## Recombination through a uniform continuum of interface states

### Statement and conventions

An interface between silicon and an Al2O3 film carries electronic levels spread over the silicon band gap. Their density $D$, counted per area and per energy, is constant. Each level holds zero or one electron and acts independently of the others. The carrier densities $n$ and $p$ are volume densities on the silicon side, evaluated at the interface. The intrinsic density is $n_i$, the temperature is $T$, and $k$ is the Boltzmann constant.

Electrons and holes have the same capture cross-section $s$ and the same thermal velocity $v$, so one capture coefficient $c=vs$ serves for both. The net recombination rate $U$ is counted per area and time, positive when electron–hole pairs disappear. With

$$
\cosh t=\frac{n+p}{2n_i},\qquad t\ge 0,
$$

and with both band edges far outside the energy range $|E-E_i|\le kT\,t$ around the intrinsic level $E_i$, the rate is

$$
U=2kT\,v s D\,(np-n_i^2)\,
\frac{\operatorname{arccosh}\!\left[(n+p)/(2n_i)\right]}{\sqrt{(n+p)^2-4n_i^2}} .
$$

The factor $kT\,vsD$ is a velocity and the remaining factor is a volume density, so $U$ has the dimension of a rate per area.

The inequality $n+p\ge 2\sqrt{np}$ makes $t$ real whenever $np\ge n_i^2$. Both derivations below take $t>0$; the value at $t=0$ follows from $t/\sinh t\to1$.

**Emission rates.** Write $x=(E-E_i)/kT$. In equilibrium with Fermi level $E_F$, nondegenerate carriers obey

$$
n_{eq}=n_i e^{(E_F-E_i)/kT},\qquad p_{eq}=n_i e^{-(E_F-E_i)/kT},
$$

and a level is occupied with probability $f_{eq}=1/[1+e^{(E-E_F)/kT}]$. Any degeneracy factor is absorbed in the definition of $E$. Detailed balance requires electron capture and electron emission to cancel:

$$
c\,n_{eq}(1-f_{eq})=e_n f_{eq}
\quad\Rightarrow\quad e_n=c\,n_{eq}e^{(E-E_F)/kT}=c\,n_i e^{x}.
$$

The same balance for holes, $c\,p_{eq}f_{eq}=e_p(1-f_{eq})$, gives $e_p=c\,n_i e^{-x}$. These emission rates are taken to keep their equilibrium values when $n$ and $p$ change. The abbreviations $n_1=n_i e^x$ and $p_1=n_i e^{-x}$ satisfy $n_1p_1=n_i^2$.

### First derivation: steady occupation and a primitive in energy

**Step 1: occupation.** Let $f$ be the mean occupation of the levels at energy $E$. In the steady state, the net flow of electrons from the conduction band into a level equals the net flow from the level into the valence band:

$$
c\,n(1-f)-c\,n_1f=c\,p f-c\,p_1(1-f).
$$

Collecting the terms in $f$ gives

$$
f=\frac{n+p_1}{n+p+n_1+p_1},\qquad
1-f=\frac{p+n_1}{n+p+n_1+p_1}.
$$

**Step 2: rate per level.** Insertion into the left side of the balance yields

$$
r=c\,\frac{n(p+n_1)-n_1(n+p_1)}{n+p+n_1+p_1}
 =c\,\frac{np-n_i^2}{n+p+2n_i\cosh x}.
$$

The terms $nn_1$ cancel, and $n_1p_1=n_i^2$ gives the numerator.

**Step 3: sum over levels.** The number of levels per area in $dE$ is $D\,dE=D\,kT\,dx$. Let the valence and conduction band edges lie at $x=-x_v$ and $x=x_c$, with $x_v$ and $x_c$ positive. Since $n+p=2n_i\cosh t$,

$$
U_{gap}=kT\,cD\,\frac{np-n_i^2}{2n_i}
\int_{-x_v}^{x_c}\frac{dx}{\cosh t+\cosh x}.
$$

**Step 4: primitive.** Set $A=(x+t)/2$ and $B=(x-t)/2$. Then $A-B=t$ and $A+B=x$, so

$$
\tanh A-\tanh B=\frac{\sinh(A-B)}{\cosh A\cosh B}
=\frac{2\sinh t}{\cosh x+\cosh t}.
$$

Half of this difference can also be written with two Fermi functions:

$$
\frac{\sinh t}{\cosh x+\cosh t}
=\frac{1}{1+e^{x-t}}-\frac{1}{1+e^{x+t}}.
$$

The integrand is therefore a window between two steps at $x=-t$ and $x=t$. This identifies the active levels as those with $|E-E_i|$ up to about $kT\,t$ when $t\gg1$.

Since the derivative of $\ln\cosh(y/2)$ is $\tfrac12\tanh(y/2)$, a primitive of the window is

$$
\Lambda(x)=\ln\frac{\cosh[(x+t)/2]}{\cosh[(x-t)/2]} .
$$

It is odd in $x$. Hence

$$
U_{gap}=kT\,cD\,\frac{np-n_i^2}{2n_i\sinh t}
\left[\Lambda(x_c)+\Lambda(x_v)\right].
$$

**Step 5: distant band edges.** Taking the growing exponential out of each hyperbolic cosine gives

$$
\Lambda(x)=t-\ln\frac{1+e^{t-x}}{1+e^{-t-x}} .
$$

For $x>0$ the logarithm is positive and smaller than $e^{t-x}$, because $\ln(1+y)<y$ for $y>0$. When $x_c-t$ and $x_v-t$ are both large, each $\Lambda$ tends to $t$. The sum becomes $2t$, and

$$
U=kT\,cD\,(np-n_i^2)\,\frac{2t}{2n_i\sinh t}.
$$

The definition of $t$ gives $2n_i\sinh t=\sqrt{(n+p)^2-4n_i^2}$. With $c=vs$ this is the stated result.

The same step bounds the effect of the finite gap. Relative to $U$, the magnitude omitted by the band edges is smaller than

$$
\varepsilon=\frac{e^{t-x_c}+e^{t-x_v}}{2t}.
$$

### Second derivation: capture cycles and a contour integral

**Step 1: two alternating waits.** Follow one level through time at constant $n$ and $p$. An empty level fills at the total rate

$$
\lambda=c(n+p_1),
$$

either by capture from the conduction band or by taking an electron from the valence band, which is hole emission. A filled level empties at the total rate

$$
\mu=c(p+n_1),
$$

either by hole capture or by emission into the conduction band. For memoryless transitions the mean waits are $1/\lambda$ and $1/\mu$. One complete cycle, from empty to filled and back to empty, lasts on average

$$
\langle\tau\rangle=\frac1\lambda+\frac1\mu=\frac{\lambda+\mu}{\lambda\mu}.
$$

**Step 2: net transfer per cycle.** The four possible cycles have the following probabilities and count as follows toward recombination.

| Electron comes from | Electron goes to | Probability | Count |
|---|---|---|---|
| conduction band | valence band | $c^2np/(\lambda\mu)$ | $+1$ |
| conduction band | conduction band | $c^2nn_1/(\lambda\mu)$ | $0$ |
| valence band | valence band | $c^2p_1p/(\lambda\mu)$ | $0$ |
| valence band | conduction band | $c^2p_1n_1/(\lambda\mu)$ | $-1$ |

The probabilities are products because the way a level empties does not depend on the way it was filled. They add up to $c^2(n+p_1)(p+n_1)/(\lambda\mu)=1$. The mean count per cycle is

$$
\langle q\rangle=\frac{c^2(np-n_i^2)}{\lambda\mu}.
$$

**Step 3: long-time rate.** Successive cycles are independent and identically distributed, with finite mean duration. The renewal–reward theorem then gives the long-time rate of one level as the ratio of the two means:

$$
r=\frac{\langle q\rangle}{\langle\tau\rangle}
=\frac{c^2(np-n_i^2)}{\lambda+\mu}
=c\,\frac{np-n_i^2}{n+p+2n_i\cosh x}.
$$

No steady-state equation for the occupation has been solved.

**Step 4: extension of the energy range.** Summation over the levels leads to the integral

$$
J=\int_{-\infty}^{\infty}\frac{dx}{\cosh t+\cosh x},
\qquad
U=kT\,cD\,\frac{np-n_i^2}{2n_i}\,J,
$$

once the range is extended beyond the band edges. Since $\cosh x>e^x/2$, the tail added above $x_c$ is smaller than $2e^{-x_c}$. The tail added below $-x_v$ is likewise smaller than $2e^{-x_v}$. Both vanish relative to $J$ in the limit of distant edges at fixed $t$.

**Step 5: contour.** Consider

$$
g(z)=\frac{z}{\cosh z+\cosh t}
$$

on the rectangle with corners $-R$, $R$, $R+2\pi i$ and $-R+2\pi i$, traversed counterclockwise. The denominator has period $2\pi i$. The two horizontal sides therefore combine to

$$
\int_{-R}^{R}\frac{x-(x+2\pi i)}{\cosh x+\cosh t}\,dx
=-2\pi i\int_{-R}^{R}\frac{dx}{\cosh x+\cosh t}.
$$

On the vertical sides $|\cosh z|\ge\sinh R$. For $\sinh R>\cosh t$ each of them contributes at most $2\pi(R+2\pi)/(\sinh R-\cosh t)$ in magnitude, which tends to zero as $R\to\infty$.

The poles inside the rectangle solve $\cosh z=-\cosh t$ and lie at $z_\pm=i\pi\pm t$. There the derivative of the denominator is $\sinh z_\pm=\mp\sinh t$, so the residues add up to

$$
\frac{i\pi+t}{-\sinh t}+\frac{i\pi-t}{\sinh t}=-\frac{2t}{\sinh t}.
$$

The residue theorem gives $-2\pi i\,J=2\pi i\,(-2t/\sinh t)$, hence

$$
J=\frac{2t}{\sinh t}.
$$

Inserting $J$ into the expression for $U$ and using $2n_i\sinh t=\sqrt{(n+p)^2-4n_i^2}$ reproduces the stated result.

### What each route assumes

Both routes use these premises:

- The carriers are nondegenerate, and the emission rates keep their equilibrium values.
- Electrons and holes have equal products of thermal velocity and cross-section, independent of level energy.
- The levels are independent, hold at most one electron each, and have constant density $D$ over the gap.
- All levels see the same $n$ and $p$.
- Both band edges lie many $kT$ outside the active window, so that $\varepsilon\ll1$.

**The first route** assumes a steady mean occupation and mean fluxes linear in that occupation. It does not use the distribution of waiting times. Its integral is done between finite band edges, and the distant-edge condition enters at the end.

**The second route** assumes memoryless transitions at constant rates, independent successive cycles, and an observation time long enough for the cycle average to apply. It replaces the finite energy range by an infinite one before the integral is evaluated.

**Carrier depletion.** If $n+p<2n_i$, then $np<n_i^2$ and the interface generates pairs. The integral $J$ is analytic in $\cosh t$ for $\cosh t>-1$, so the substitution $t=i\theta$ continues the result:

$$
U=2kT\,vsD\,(np-n_i^2)\,
\frac{\theta}{\sqrt{4n_i^2-(n+p)^2}},\qquad
\cos\theta=\frac{n+p}{2n_i},\quad 0<\theta<\frac{\pi}{2}.
$$

### Al2O3 on silicon near flat bands

**Surface densities.** Let $n_0$ and $p_0=n_i^2/n_0$ be the equilibrium densities in the silicon bulk, and let $\Delta$ be the excess density of both carriers at the bulk edge of the space-charge layer. A surface potential $\phi$, positive for downward band bending, gives

$$
n=(n_0+\Delta)e^{q\phi/kT},\qquad p=(p_0+\Delta)e^{-q\phi/kT},
$$

where $q$ is the elementary charge and the quasi-Fermi levels are flat across the layer. The effective surface recombination velocity is $S=U/\Delta$.

**Weak excitation at flat bands.** Put $\phi=0$ and $u=\ln(n_0/n_i)=(E_F-E_i)/kT$. Then $np-n_i^2=\Delta(n_0+p_0+\Delta)$. For $\Delta\to0$ one has $n_0+p_0=2n_i\cosh u$ and $t\to|u|$, which gives

$$
S\to 2kT\,vsD\,u\coth u .
$$

**Strong excitation at flat bands.** For $\Delta\gg n_0+p_0$, both densities approach $\Delta$, and the leading form is

$$
S\simeq kT\,vsD\,\ln\frac{2\Delta}{n_i}.
$$

**Effect of band bending.** The product $np$ does not depend on $\phi$. At fixed $\Delta>0$, $U$ is therefore proportional to $t/\sinh t$. The derivative of this function has the sign of $\sinh t-t\cosh t$, which is zero at $t=0$ and has derivative $-t\sinh t<0$. Thus $U$ falls as $n+p$ rises, and it is largest where $n=p$, at

$$
\phi_m=-\frac{kT}{2q}\ln\frac{n_0+\Delta}{p_0+\Delta}.
$$

**Numerical model.** The temperature is 300 K, and the silicon gap is 1.12 eV (compiled value, Wing 2021). Equal effective densities of states of 2.5 × 10¹⁹ cm⁻³ are assumed for the two bands. This places $E_i$ at midgap and gives $n_i=$ 9.78 × 10⁹ cm⁻³ and $x_c=x_v=$ 21.7.

The bulk has $n_0=$ 10¹⁵ cm⁻³ and $\Delta=$ 10¹⁴ cm⁻³. The interface is described by the assumed values $D=$ 10¹¹ eV⁻¹ cm⁻², $s=$ 10⁻¹⁶ cm² and $v=$ 10⁷ cm/s. The assumed surface potentials are zero and ±20 mV. The resulting velocities belong to this model interface.

| $\phi$ (mV) | $n$ (cm⁻³) | $p$ (cm⁻³) | $t$ | $S$ (cm/s) |
|---|---|---|---|---|
| −20 | 5.07 × 10¹⁴ | 2.17 × 10¹⁴ | 11.2 | 88.1 |
| 0 | 1.10 × 10¹⁵ | 1.00 × 10¹⁴ | 11.7 | 55.5 |
| +20 | 2.38 × 10¹⁵ | 4.61 × 10¹³ | 12.4 | 29.1 |

The maximum lies at $\phi_m=$ −31.0 mV, where $S=$ 95.4 cm/s. Moving from the negative to the positive potential in the table takes the surface away from $n=p$, and $S$ decreases at each step. At flat bands the weak-excitation limit is 59.6 cm/s.

The active window at flat bands has the width $2kT\,t=$ 0.606 eV, which is smaller than the gap. For the largest $t$ in the table the bound on the relative effect of the band edges is $\varepsilon=$ 7.8 × 10⁻⁶, so the distant-edge premise is met throughout the table.

$\Delta$ is varied at flat bands in the plot of $S$, with $T=$ 300 K, $n_0=$ 10¹⁵ cm⁻³ and the interface parameters of the numerical model held fixed. As $\Delta$ grows, $S$ falls from the weak-excitation limit, passes through a shallow minimum and then rises towards the logarithmic strong-excitation form.

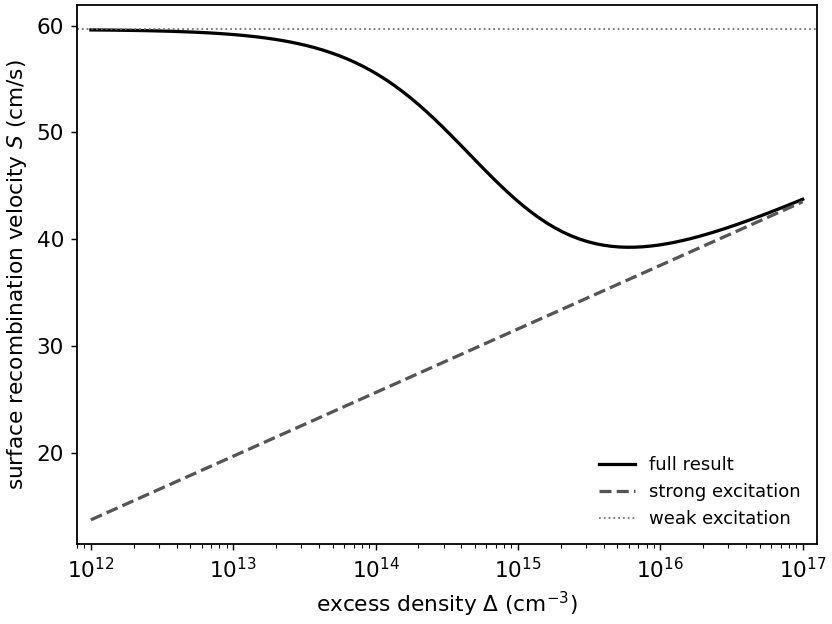

